Appendix: Film stiffness, mismatch strain and thermal mismatch from the curvature of GaN on silicon

1. Problem

A c-oriented GaN film of thickness hf lies on a silicon wafer of thickness hs, whose surface normal is a body diagonal of the cubic cell. The wafer's curvature is read by a deflectometer at the growth temperature and again after cooling. X-ray diffraction on the cooled wafer gives the in-plane lattice strain of the film, averaged over its depth and taken relative to unstrained GaN. The following readings are made for this exercise and rounded as data are; the second number in each line is the standard error.

Film thickness hf: 5.00 ± 0.05 µm
Wafer thickness hs: 1.000 ± 0.005 mm
Curvature after cooling κc: 0.0295 ± 0.0003 m⁻¹
Curvature at growth temperature κg: −0.0840 ± 0.0003 m⁻¹
Mean film strain after cooling ε̄: 5.00 × 10⁻⁴ ± 5 × 10⁻⁶
Growth and final temperatures: 1300 K and 300 K, with an error of 10 K in their difference

Wanted are the biaxial modulus Mf of the film, its mismatch strain e after cooling, and the difference between the mean thermal expansion coefficients of film and wafer.

2. Conventions and premises

Curvature is positive when the film side is concave, and strain is positive in tension. The mismatch strain e is the strain the film would have if the wafer were held flat and unstrained. It differs from ε̄, the strain that remains once the wafer has bent and contracted.

Both layers are linear elastic, uniform in the plane and firmly bonded. The whole deposited stack counts as one film with uniform e. Deflections are small, so the membrane strain due to Gaussian curvature is dropped, and the region considered is far from the wafer edge. The bare wafer is flat, and no temperature gradient crosses its thickness. Elastic constants and thicknesses are the same at both temperatures, and the film neither slips nor cracks during cooling.

With biaxial moduli Mf and Ms, define

y = hf/hs, m = Mf/Ms, k = κ hs.

3. Biaxial modulus of the wafer

Let a silicon layer of this orientation have in-plane strain ε and normal strain εn. In the cubic axes every diagonal strain component is (2ε + εn)/3 and every off-diagonal one is (εn − ε)/3. With Q = C11 + 2C12, the diagonal and off-diagonal stresses are

d = Q(2ε + εn)/3, o = 2C44(εn − ε)/3.

The normal stress is d + 2o and the in-plane stress is d − o. Setting the normal stress to zero gives εn = 2ε(2C44 − Q)/(Q + 4C44), and hence

Ms = (d − o)/ε = 6 C44 Q/(Q + 4C44).

The compiled values C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (Oses 2018) give Ms = 229 GPa. This number is treated as fixed in the error analysis.

4. Forward model

Put z = 0 at the interface, with z increasing into the film. If ε₀ is the wafer's strain at the interface, the elastic strains are

wafer, −hs < z < 0: ε₀ − κz
film, 0 < z < hf: ε₀ + e − κz.

The mean film strain is therefore ε̄ = ε₀ + e − κhf/2, and the film carries the force per unit width N = Mf hf ε̄. The wafer must carry −N:

Ms hs(ε₀ + κhs/2) = −Mf hf ε̄, so ε₀ = −κhs/2 − m y ε̄.

The moment about the interface must also vanish:

N(hf + hs)/2 = κ(Mf hf³ + Ms hs³)/12.

Dividing by Ms hs² and rearranging gives the first working equation,

k(1 + my³) = 6my(1 + y) ε̄. (1)

Inserting ε₀ into the definition of ε̄ gives the second,

e = ε̄(1 + my) + k(1 + y)/2. (2)

Eliminating ε̄ yields the curvature in terms of the mismatch strain:

κ = (6 e m y/hs)(1 + y)/D,
D = 1 + 4my + 6my² + 4my³ + m²y⁴. (3)

For y → 0 at fixed m this becomes Stoney's form κ = 6emy/hs. The first correction follows by expansion:

κhs/(6emy) = 1 + (1 − 4m)y + O(y²).

Written with the remaining strain instead, equation (1) gives

κhs/(6ε̄my) = 1 + y + O(y³).

The term −4my thus belongs to the difference between e and ε̄. Which strain has been measured decides which correction applies.

The curvature divided by Stoney's form, κhs/(6emy) or κhs/(6ε̄my), is plotted against y at fixed m = 1.96, the value found in section 5. Written with e, the ratio falls well below 1 as the film thickens, and the first-order expression increasingly exaggerates the fall; written with ε̄, it rises slightly above 1. The vertical line marks the thickness ratio of the film in this exercise.

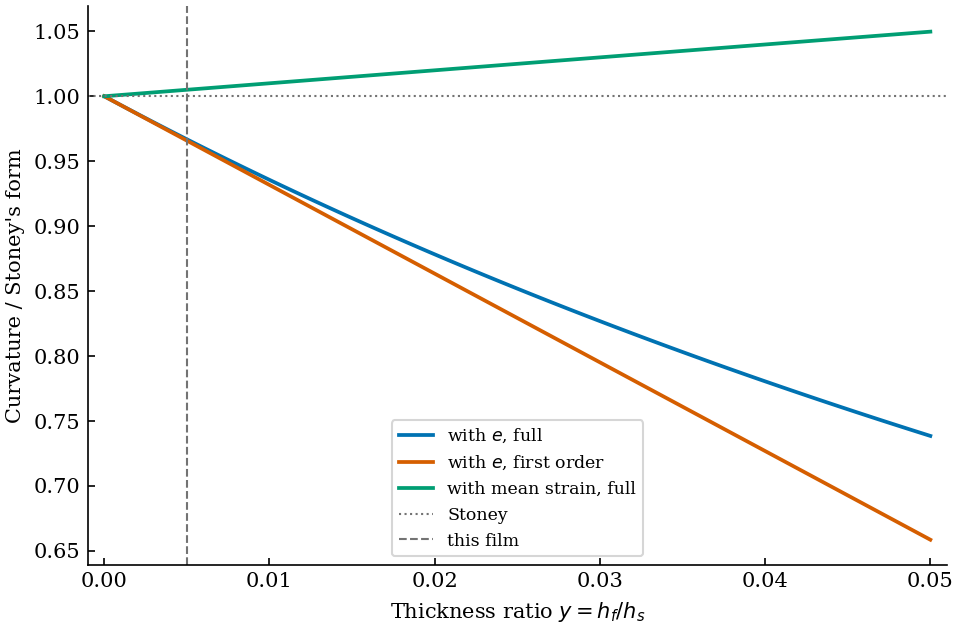

5. Inversion

Equation (1) is linear in m, so the data fix one value:

m = k/{y[6(1 + y)ε̄ − k y²]}. (4)

The bracket is positive for these readings. With κ = κc, y = 0.00500 and k = 2.95 × 10⁻⁵, the result is

m = 1.96, Mf = m Ms = 448 GPa.

Equation (2) then gives the mismatch strain after cooling,

e = 5.20 × 10⁻⁴.

The film has lost e − ε̄ = 1.97 × 10⁻⁵ of this strain to the wafer's deformation. From (1) and (2), (e − ε̄)/k tends to two thirds as y → 0, so the leading part of the loss is 2κhs/3 and needs no modulus.

The strain varies linearly through the film. Any non-negative depth weighting of the diffraction signal can therefore shift ε̄ by at most κhf/2 = 7.4 × 10⁻⁸, which is below the stated error of ε̄.

At the growth temperature m, y and hs are unchanged, and (3) makes curvature proportional to mismatch strain. Hence

eg = e κg/κc = −0.00148.

The negative sign means that the film was in compression at the growth temperature when the curvature was read. To first order in strain, cooling changes the mismatch by the difference in thermal contraction:

e − eg = (αf − αs)(Tg − Tc),

where αf and αs are means over the interval from Tc to the growth temperature Tg. Therefore

αf − αs = e(1 − κg/κc)/(Tg − Tc) = 2.00 ppm/K.

6. Stress and the role of the strain reading

Multiplying (1) by suitable factors gives the mean film stress,

σ̄ = Mf ε̄ = κ Ms hs²(1 + my³)/[6hf(1 + y)].

In the limit y → 0 the right side contains no film property except thickness. Curvature then supplies the stress, and the strain reading is what separates modulus from strain. The stress is 0.224 GPa after cooling and −0.638 GPa at the growth temperature.

7. How errors carry through

Write G = 1 + my³, and let δ ln x = δx/x. Differentiating (4) gives

δ ln m = G(δ ln κ + δ ln hs − δ ln ε̄) − B(δ ln hf − δ ln hs),
B = 1 + Gy/(1 + y) − 2my³.

For y → 0 both G and B tend to 1, so the wafer thickness enters with weight two and the other three readings with weight one in magnitude. The separate contributions to the relative error of m are

curvature: 1.0 percent
film strain: 1.0 percent
film thickness: 1.0 percent
wafer thickness: 1.0 percent.

For independent errors these add in squares to 2.0 percent. The standard errors are 0.039 for m and 9.0 GPa for Mf.

For the mismatch strain, insert (4) into (2) and differentiate:

δe = (1 − m²y⁴) δε̄ + S δk + kT δy,
S = (1 + y)/2 + G²/[6(1 + y)],
T = 1/2 − G²/[6(1 + y)²] + my²G/[3(1 + y)],

with δk = k(δ ln κ + δ ln hs) and δy = y(δ ln hf − δ ln hs). Collecting terms by reading gives the variance

u²(e) = [(1 − m²y⁴)u(ε̄)]² + [Sk u(κ)/κ]² + [kTy u(hf)/hf]² + [k(S − Ty)u(hs)/hs]².

The result is u(e) = 5.0 × 10⁻⁶. For the difference e − ε̄ the first coefficient becomes −m²y⁴ and the others stay as they are, which gives u(e − ε̄) = 2.2 × 10⁻⁷. The strain lost to the wafer is thus known with a smaller absolute error than either strain by itself.

The expansion difference uses κc twice, once in e and once in the ratio κg/κc. These uses must be combined before squaring. Writing Δ = αf − αs,

δ ln Δ = [Sk/e + κg/(κc − κg)] δ ln κc − δκg/(κc − κg)
+ (1 − m²y⁴) δε̄/e + (kTy/e) δ ln hf + [k(S − Ty)/e] δ ln hs − δ ln(Tg − Tc).

With independent readings the relative error is 1.6 percent, or 0.032 ppm/K.

8. Two misreadings of the same data

First, suppose the measured ε̄ is inserted in (3) where e belongs. Solving for the modulus ratio then gives 2.04 instead of 1.96. The shift exceeds the standard error of m.

Second, suppose Stoney's form is used with the inferred m to obtain the mismatch strain. It gives k/(6my) = 5.02 × 10⁻⁴ instead of 5.20 × 10⁻⁴, a shift larger than u(e). By (3) the ratio of these two strains is (1 + y)/D.

9. Result

The readings yield

Mf = 448 ± 9.0 GPa
e = 5.20 × 10⁻⁴ ± 5.0 × 10⁻⁶
αf − αs = 2.00 ± 0.032 ppm/K.

Since the readings are made up, these values describe the film of the exercise and are not material data for GaN.